FROM AN INVERSE-POWER POTENTIAL TO THE POWER-LAW SCATTERING COEFFICIENT

1. Premises and conventions

A projectile with atomic number Z₁, mass M₁ and kinetic energy E meets a target atom with atomic number Z₂ and mass M₂ at rest. The collision is classical, nonrelativistic and elastic, and the two atoms repel each other through the potential

V(r) = (k/s) Q a^(s−1) / r^s, with Q = Z₁Z₂e².

Here r is the distance between the nuclei, a is a screening length, and s and k are positive pure numbers. The symbol e² stands for q²/(4πε₀), with q the elementary charge, so Q is an energy times a length. We also write m = 1/s.

The relative motion is that of one particle with reduced mass μ = M₁M₂/(M₁+M₂) and initial speed v, where E = M₁v²/2. Its initial kinetic energy is

E_c = μv²/2 = E M₂/(M₁+M₂).

Let b be the impact parameter and θ the deflection angle of the relative motion. Define two reduced variables:

ε = a E_c/Q,
x = ε sin(θ/2).

The scattering function f(x) is defined through the differential cross section:

dσ = πa² f(x) dx/x².

With t = x² this is the same as dσ = πa² f(√t) dt/(2t^(3/2)), because dt = 2x dx.

The goal is to find f for the potential above. The route is force, momentum, angle, impact parameter, cross section.

2. The sideways force

The impulse approximation evaluates the force along the undeflected path. That path is a straight line at constant speed v, with coordinate z measured from the point of closest approach, so r² = b² + z² and dt′ = dz/v for the time t′.

Pause and predict: which component of the force turns the particle, and how does it depend on b and r?

The component perpendicular to the path does. The radial force is −dV/dr = kQa^(s−1)/r^(s+1), since differentiation brings down a factor s that cancels the 1/s in V. The perpendicular share is b/r, so

F⊥ = k Q a^(s−1) b / r^(s+2).

3. The momentum transfer

Integrating F⊥ over time gives

Δp = (kQa^(s−1) b/v) J, J = ∫ dz/(b²+z²)^(s/2+1), from z = −∞ to ∞.

Pause and predict: before doing the integral, find the power of b in J.

Setting z = b tan φ gives dz = b dφ/cos²φ and b² + z² = b²/cos²φ. Hence

J = b^(−s−1) ∫ cos^s φ dφ, from φ = −π/2 to π/2.

The power is b^(−s−1). The remaining integral is twice its value from 0 to π/2. With u = sin²φ, dφ = du/[2 u^(1/2) (1−u)^(1/2)], and the integral becomes

∫ u^(−1/2) (1−u)^((s−1)/2) du, from u = 0 to 1.

This is the beta function B(1/2, (s+1)/2), which equals √π Γ((s+1)/2)/Γ(s/2+1). Since Γ(s/2+1) = (s/2) Γ(s/2), we can write

J = (2/s) G b^(−s−1), G = √π Γ((s+1)/2)/Γ(s/2).

Replacing 1/s by m, the momentum transfer is

Δp = 2mkG Q a^(s−1)/(v b^s).

4. The deflection angle

Pause and predict: the particle arrives with momentum μv and acquires Δp at right angles to it. What is θ to first order?

It is the ratio of the two momenta:

θ = Δp/(μv) = 2mkG Q a^(s−1)/(μv² b^s).

Since μv² = 2E_c and Q/E_c = a/ε,

θ = (mkG/ε) (a/b)^s.

At fixed b/a the angle goes to zero as ε grows. The derivation therefore gives the leading behaviour for large ε.

5. The energy scale drops out

Pause and predict: insert this angle into x = ε sin(θ/2). What happens to ε?

For small θ, sin(θ/2) = θ/2 to first order, and so

x = (mkG/2) (a/b)^s.

The factor ε has cancelled. To this order, one value of x belongs to one value of b, whatever the energy. Solving for b, with m = 1/s, gives

b² = a² (mkG/2)^(2m) x^(−2m).

6. The cross section and the coefficient

Particles with impact parameters between b and b + db cross a ring of area 2πb db = π d(b²). Because b falls as x rises, the positive cross section is

dσ = −π [d(b²)/dx] dx.

Pause and predict: what power of x will the derivative have?

Differentiation lowers the exponent from −2m to −2m−1 and supplies the factor −2m:

dσ = πa² · 2m (mkG/2)^(2m) x^(−1−2m) dx.

Comparing this with dσ = πa² f(x) dx/x² means multiplying the x-dependence by x²:

f(x) = λ x^(1−2m),
λ = 2m (mkG/2)^(2m),
G = √π Γ((s+1)/2)/Γ(s/2).

This is the required result. Its premises are the inverse-power potential, the impulse approximation, and the first-order relation between θ and sin(θ/2). Using the power law for every x up to ε is a further premise for general s. Section 8 proves it for the Coulomb case.

Try one case before going on. For s = 2, m = 1/2 and G = √π Γ(3/2)/Γ(1) = π/2. The coefficient is λ = kG/4 = πk/8, and f no longer depends on x.

7. From angle to recoil energy

Pause and predict: how much energy T does the target atom receive at deflection θ?

An elastic collision turns the relative momentum through θ but leaves its length μv unchanged. The difference between its initial and final vectors has length 2μv sin(θ/2). This is also the momentum given to the target atom, which started at rest, so

T = [2μv sin(θ/2)]²/(2M₂) = T_m sin²(θ/2),
T_m = 4M₁M₂E/(M₁+M₂)².

Therefore x = ε √(T/T_m), and dx = x dT/(2T). Substitution into the cross section yields

dσ = (πa²λ/2) (T_m/ε²)^m T^(−1−m) dT.

Since T_m is proportional to E and ε² to E², the cross section at fixed T varies as E^(−m).

8. The Coulomb case

Set s = 1 and k = 1. The screening length disappears from the potential, leaving V = Q/r.

Pause and predict: what are G, λ and f?

Here m = 1 and G = √π Γ(1)/Γ(1/2) = 1, because Γ(1/2) = √π. Hence

λ = 2(1/2)² = 1/2, f(x) = 1/(2x).

Now test this at large angles. For a classical particle in a repulsive Coulomb potential, Rutherford's deflection law is

cot(θ/2) = 2bE_c/Q = 2bε/a.

Squaring it and using cot² = 1/sin² − 1 gives

b² = (a²/4) (1/x² − 1/ε²).

Pause and predict: the impulse result is b² = a²/(4x²). Does the extra term change f?

At fixed energy, 1/ε² is constant, so its derivative with respect to x is zero. Rutherford's law therefore gives dσ = πa² dx/(2x³), and again f = 1/(2x). For s = 1 and k = 1 the power law holds for every angle up to θ = π, where x = ε.

The step from b² to f, a derivative at fixed energy, is illustrated by plotting (εb/a)² against x/ε = sin(θ/2) for s = 1 and k = 1, once from the impulse result and once from Rutherford's law. The curves lie a constant 1/4 apart, so at each x they have the same slope and give the same f. Only Rutherford's curve reaches b = 0 at θ = π.

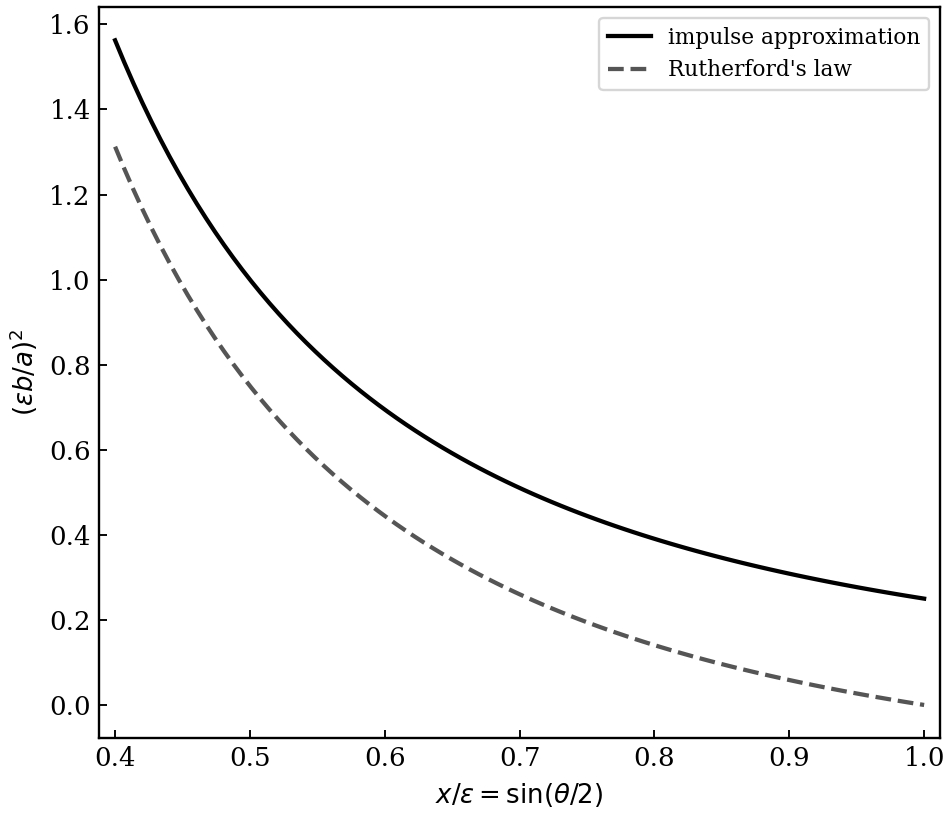

9. Numerical illustration: boron at MeV energy meeting a silicon atom

Take Z₁ = 5, M₁ = 11.009 amu, Z₂ = 14, M₂ = 27.977 amu and E = 1 MeV. The interaction is modelled as the unscreened Coulomb potential, s = 1 and k = 1. An assumed length a = 0.015 nm sets the reduced variables.

The initial energy of relative motion is E_c = 718 keV, and the largest recoil energy is T_m = 811 keV. The reduced energy is ε = 107.

Consider recoils with T ≥ T₀ = 10 keV. The lower limit corresponds to

x₀ = ε √(T₀/T_m) = 11.9,
f(x₀) = λ/x₀ = 0.0422.

Pause and predict: will the assumed a affect the cross section for these recoils?

With m = 1 and λ = 1/2, section 7 gives

dσ = (π/4) (a/ε)² T_m dT/T².

Since a/ε = Q/E_c, the length a cancels. Integrating from T₀ to T_m gives

σ(T ≥ T₀) = (π/4) (Q/E_c)² (T_m/T₀ − 1) = 1.24 × 10⁻⁶ nm² per silicon atom.

Rutherford's law assigns the recoil energy T₀ to the impact parameter

b₀ = [Q/(2E_c)] √(T_m/T₀ − 1) = 6.28 × 10⁻⁴ nm.

This is smaller than the assumed a, and πb₀² reproduces σ.

To obtain the part of the nuclear stopping cross section carried by these recoils, weight each collision by its energy transfer:

S(T ≥ T₀) = ∫ T dσ = (π/4) (Q/E_c)² T_m ln(T_m/T₀) = 0.0552 eV nm² per silicon atom.

Pause and predict: what happens to S if T₀ is lowered to zero?

The logarithm grows without bound. A finite nuclear stopping cross section in this unscreened model therefore requires a stated lower limit, here T₀ = 10 keV.